# Appendix: Germanium loss as GeO and the consumption ratio of thermal oxidation

## 1. The ratio and its premises

A planar germanium surface is oxidised to a uniform film of $\mathrm{GeO_2}$ of thickness $X$. The thickness of germanium removed from the crystal is $y$. All amounts are counted per unit area. The number densities of formula units in the oxide and of atoms in the crystal are

$$n_{\rm ox}=\frac{\rho_{\rm ox}}{m_{\rm Ge}+2m_{\rm O}},\qquad n_{\rm Ge}=\frac{\rho_{\rm Ge}}{m_{\rm Ge}},$$

where $m$ denotes the mass of one atom. Both densities are taken as constant through the film, through the crystal and during the process.

If each germanium atom taken from the crystal stays in the oxide, then $n_{\rm Ge}\,y=n_{\rm ox}X$, and therefore

$$\frac{y}{X}=r,\qquad r=\frac{n_{\rm ox}}{n_{\rm Ge}}=\frac{\rho_{\rm ox}/M_{\rm GeO_2}}{\rho_{\rm Ge}/M_{\rm Ge}} .$$

The molar masses $M$ may replace the atomic masses because the Avogadro constant cancels. With assumed densities of 3.6 g/cm³ for a glassy model oxide and 5.3 g/cm³ for the model crystal, $r=$ 0.472.

The premise examined here is that no germanium leaves the stack. It enters at the equation $n_{\rm Ge}\,y=n_{\rm ox}X$, which has no term for atoms that pass into the gas. The correction follows from letting germanium escape as the molecule GeO.

## 2. Two balances with an escape term

Let $N_{\rm L}$ be the number of GeO molecules that have left the stack per unit area. The germanium balance becomes

$$n_{\rm Ge}\,y=n_{\rm ox}X+N_{\rm L}.$$

With the loss per retained formula unit, $\lambda=N_{\rm L}/(n_{\rm ox}X)$, this reads

$$\frac{y}{X}=r\,(1+\lambda).$$

The germanium balance fixes the form of the correction. To find $\lambda$, the loss has to be related to the growth, and here the oxygen balance is needed as well, since each escaping molecule carries an oxygen atom away.

Let $F$ be the flux of $\mathrm{O_2}$ molecules taken up by the stack and $J$ the flux of GeO molecules leaving it. The amount of mobile species stored in the film is left out of the balance. Conservation of oxygen atoms then gives

$$2F=2n_{\rm ox}\frac{dX}{dt}+J .$$

Together with the germanium balance per unit time, this yields

$$n_{\rm ox}\frac{dX}{dt}=F-\frac J2,\qquad n_{\rm Ge}\frac{dy}{dt}=F+\frac J2 .$$

At a given oxygen uptake, the escape of one GeO molecule thus costs half a formula unit of oxide and removes half an additional atom from the crystal. The difference between the two rates is $J$, as the germanium balance requires.

Both fluxes are now expressed as oxide growth rates:

$$G=\frac{F}{n_{\rm ox}},\qquad v=\frac{J}{n_{\rm ox}} .$$

$G$ is the rate at which the film would grow at the same oxygen uptake without loss. The growth law is

$$\frac{dX}{dt}=G-\frac v2 .$$

## 3. The first correction for a general growth law

Let $G$ and $v$ depend on the momentary thickness $x$, and let growth start from a bare surface. The lost amount follows by changing the variable of integration from time to thickness:

$$\lambda=\frac1X\int_0^{t}v\,dt'=\frac1X\int_0^X\frac{v(x)}{G(x)-v(x)/2}\,dx .$$

The film keeps growing up to $X$ if $v<2G$ on the whole interval. Under this condition the integrand can be expanded as a geometric series,

$$\frac{v}{G-v/2}=\frac vG+\frac{v^2}{2G^2}+\dots$$

The first correction is therefore

$$\lambda_1=\frac1X\int_0^X\frac{v(x)}{G(x)}\,dx .$$

It is the ratio of loss rate to loss-free growth rate, averaged over the thickness. The slowing of growth by the escaping oxygen first appears in the quadratic term. For the first correction at a given final thickness, the loss may thus be accumulated along the loss-free growth curve.

## 4. Parabolic growth with a constant escape flux

For dry oxidation, the model takes transport of $\mathrm{O_2}$ through the film as the limiting step. The $\mathrm{O_2}$ concentration is $C$ at the outer side of the film and zero at the germanium interface. With diffusivity $D$ and a stationary profile, $F=DC/x$. This gives

$$G(x)=\frac{B}{2x},\qquad B=\frac{2DC}{n_{\rm ox}} ,$$

and, without loss, $X^2=Bt$. It is a premise of the model that the GeO on its way out leaves this $\mathrm{O_2}$ profile unchanged.

Let the release of GeO at the outer surface limit the escape, with a flux $J$ that stays constant at fixed temperature and gas composition. Then $v$ is constant, and the first correction is

$$\lambda_1=\frac1X\int_0^X\frac{2vx}{B}\,dx=\varepsilon,\qquad \varepsilon=\frac{vX}{B}=\frac{JX}{n_{\rm ox}B}.$$

To first order in $\varepsilon$, the consumption ratio is

$$\boxed{\frac yX=r\left(1+\frac{JX}{n_{\rm ox}B}\right)}$$

The correction is proportional to the final thickness. The loss-free growth time rises as $X^2$, while the retained amount rises as $X$; their quotient rises as $X$.

The integral can also be evaluated without expansion. With $s=x/X$,

$$\lambda=\int_0^1\frac{2\varepsilon s}{1-\varepsilon s}\,ds=\frac2\varepsilon\left[-\ln(1-\varepsilon)-\varepsilon\right]=\varepsilon+\frac23\varepsilon^2+\frac12\varepsilon^3+\dots$$

for $0<\varepsilon<1$. The general coefficient of $\varepsilon^k$ is $2/(k+1)$. All terms are positive, so the first correction underestimates the loss. Since the coefficients from $k=2$ onward do not exceed $2/3$, the remainder is bounded by

$$0<\lambda-\varepsilon<\frac{2\varepsilon^2}{3(1-\varepsilon)} .$$

The condition $\varepsilon<1$ has a direct meaning in the model. At the thickness $B/v$ the oxygen carried away by GeO equals the oxygen taken up, and $dX/dt$ vanishes. A film with a constant escape flux approaches this thickness but does not pass it, while germanium consumption continues.

## 5. Size for a 100 nm oxide

The setting is a dry oxide of 100 nm grown at 550 °C on Ge(111). The orientation does not appear in the atom balance, which contains the volume per atom. In the kinetic model, temperature and orientation act through the parameters. These are assumed for a model film:

- parabolic constant $B=$ 0.5 nm²/s, assumed;
- constant GeO escape flux $J=$ 10¹² cm⁻² s⁻¹, assumed.

The number density of the model oxide is $n_{\rm ox}=$ 2.07 × 10²² cm⁻³. The escape flux then corresponds to $v=$ 4.83 × 10⁻⁴ nm/s, and

$\varepsilon=vX/B=$ 0.0965.

Without loss, the film consumes 47.2 nm of germanium. The first correction adds 4.55 nm, or 9.65 % of the loss-free value. The full integral gives $\lambda=$ 0.103 and a total consumption of 52.0 nm. The consumption ratio rises from 0.472 to 0.520.

The dependence on thickness, with the same parameters, is as follows.

| Oxide (nm) | Loss-free consumption (nm) | First correction (nm) | Consumption from the full integral (nm) |
|---|---|---|---|
| 25 | 11.8 | 0.284 | 12.1 |
| 50 | 23.6 | 1.14 | 24.8 |
| 100 | 47.2 | 4.55 | 52.0 |

Each doubling of the oxide thickness multiplies the first correction in nanometres by four, because $rX\varepsilon$ is proportional to $X^2$.

The consumption ratio from the full integral bends upward, away from the straight line of the first correction, as the final oxide thickness increases. Both are plotted against $X$ for constant-flux escape, with $B=$ 0.5 nm²/s, $J=$ 10¹² cm⁻² s⁻¹ and the densities of Section 1 held fixed. For thin films the two curves merge and approach the loss-free ratio $r$, drawn as a horizontal line.

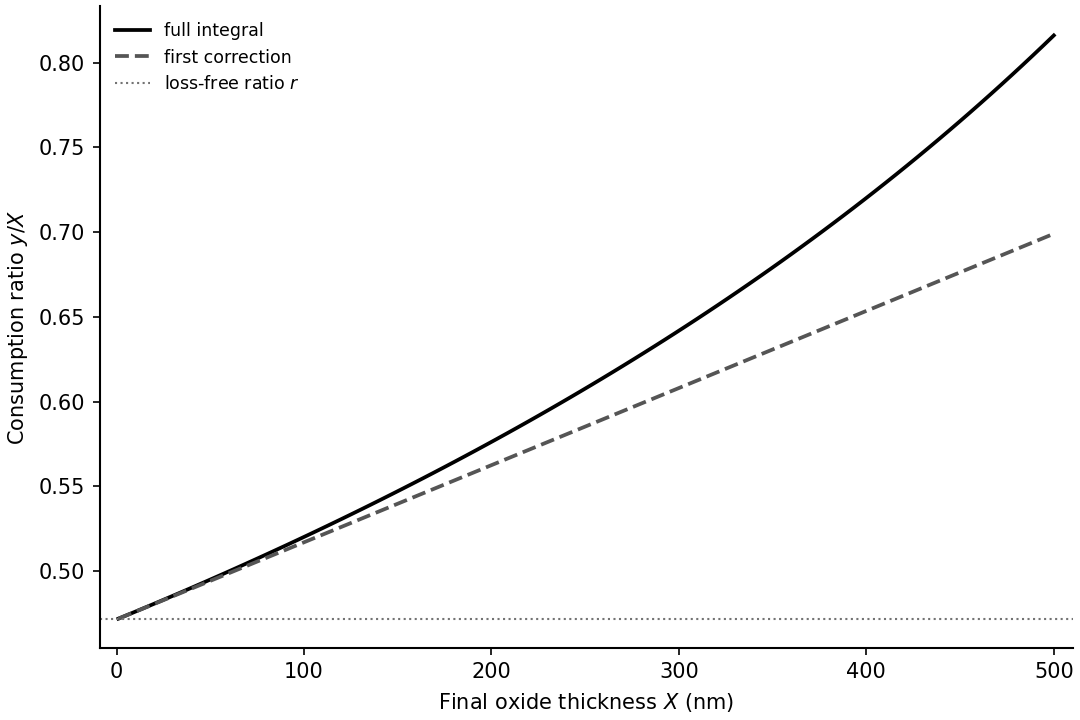

These sizes belong to the model and scale with its assumed parameters. The first correction is linear in $J$ and inverse in $B$. For it to equal a chosen fraction $\eta$, the flux has to be

$$J_\eta=\eta\,\frac{n_{\rm ox}B}{X}.$$

For $\eta=$ 1 % and the assumed $B$, this is 1.04 × 10¹¹ cm⁻² s⁻¹. A smaller escape flux keeps the first correction below that fraction.

## 6. Comparison at equal time

The correction above compares films of equal final thickness. If runs of equal duration are compared instead, the loss also changes the thickness. Write $x=x_0+x_1$, with $x_0=\sqrt{Bt}$ and $x_1$ of first order in $v$. The growth law gives

$$\frac{dx_1}{dt}=-\frac{x_1}{2t}-\frac v2 .$$

The solution that vanishes at $t=0$ is $x_1=-vt/3$. The germanium balance then gives

$$y=r(x+vt)=r\left(x_0+\frac23vt\right)$$

to first order. With $\varepsilon_0=vx_0/B$, and hence $vt=\varepsilon_0x_0$,

$$x=x_0\left(1-\frac{\varepsilon_0}{3}\right),\qquad y=rx_0\left(1+\frac{2\varepsilon_0}{3}\right).$$

One third of the correction to the ratio comes from a thinner oxide and two thirds from additional consumption. Their quotient restores $y/x=r(1+\varepsilon_0)$ to first order.

For the parameters of Section 5, a loss-free film reaches 100 nm after 5.56 h. With loss, the unexpanded growth law gives 96.8 nm of oxide after the same time, and 50.2 nm of consumed germanium. To reach 100 nm of oxide with loss takes 5.94 h.

## 7. How the kinetic premises change the correction

**Finite interface reaction.** Let the reaction at the germanium interface add a resistance to oxygen uptake, so that $G=B/(2x+A)$ with a constant length $A$. For constant $v$, the general formula of Section 3 gives

$$\lambda_1=\frac1X\int_0^X\frac{v(2x+A)}{B}\,dx=\frac{v(X+A)}{B}.$$

The added term $vA/B$ is independent of the film thickness. It remains as $X\to0$, where it is the ratio of the loss rate to the initial growth rate $B/A$. With an assumed $A=$ 20 nm, the first correction at 100 nm rises from 9.65 % to 11.6 %.

**Escape limited by transport through the film.** Now let GeO have the fixed concentration $C_{\rm G}$ at the germanium interface and zero concentration at the outer surface. With diffusivity $D_{\rm G}$ and no reaction between GeO and $\mathrm{O_2}$ inside the film, $J=D_{\rm G}C_{\rm G}/x$. Hence $v=\kappa/x$ with $\kappa=D_{\rm G}C_{\rm G}/n_{\rm ox}$. For parabolic oxygen uptake and $\kappa<B$,

$$\lambda=\frac1X\int_0^X\frac{\kappa/x}{(B-\kappa)/(2x)}\,dx=\frac{2\kappa}{B-\kappa} .$$

The first correction is

$$\lambda_1=\frac{2\kappa}{B}=\frac{D_{\rm G}C_{\rm G}}{DC}.$$

It does not depend on thickness, since loss and growth slow down in the same proportion. Two films of different thickness therefore distinguish the two escape laws: with parabolic uptake, $\lambda_1$ is proportional to $X$ for a constant flux and independent of $X$ for a transport-limited flux.

The history of the flux matters as well as its final value. If both laws have the same flux at the final thickness, then $\kappa=vX=\varepsilon B$. The transport-limited law has the first correction $2\varepsilon$, twice that of the constant flux, because its flux was larger while the film was thinner. With the parameters of Section 5, its full loss per retained formula unit is 0.214, compared with 0.103 for the constant flux.

## 8. Separating loss from oxide density

The ratio $y/X$ contains the product $\rho_{\rm ox}(1+\lambda)$. If a film with loss is evaluated by the loss-free formula, the apparent oxide density is

$$\rho_{\rm app}=\rho_{\rm ox}(1+\lambda).$$

In the model film this is 3.97 g/cm³ in place of 3.6 g/cm³. A measurement of $y$ and $X$ thus determines $\lambda$ when both densities are known independently.

The change in mass gives a second relation. Per unit area, the stack gains the mass of the oxide and loses that of the consumed germanium:

$$\Delta m=\rho_{\rm ox}X-\rho_{\rm Ge}y=n_{\rm ox}X\left(2m_{\rm O}-\lambda m_{\rm Ge}\right).$$

Relative to the loss-free gain $2m_{\rm O}n_{\rm ox}X$, the mass gain falls by the fraction $\lambda m_{\rm Ge}/(2m_{\rm O})$. The factor multiplying $\lambda$ is 2.27, so the relative change is larger than that of the consumption ratio. For the model film of 100 nm, the gain falls from 1.10 × 10⁻⁵ g/cm² to 8.43 × 10⁻⁶ g/cm², a reduction of 23.4 %. The gain vanishes at $\lambda=2m_{\rm O}/m_{\rm Ge}=$ 0.441, where the mass of escaped germanium equals the mass of oxygen retained in the film.

At fixed $n_{\rm ox}X$, the mass change depends on $\lambda$ but not on the density of the crystal. The retained amount $n_{\rm ox}X$ and the mass change together therefore give the loss,

$$N_{\rm L}=\frac{2m_{\rm O}n_{\rm ox}X-\Delta m}{m_{\rm Ge}},$$

and with it the germanium consumption $y=(n_{\rm ox}X+N_{\rm L})/n_{\rm Ge}$ without any premise about the escape kinetics.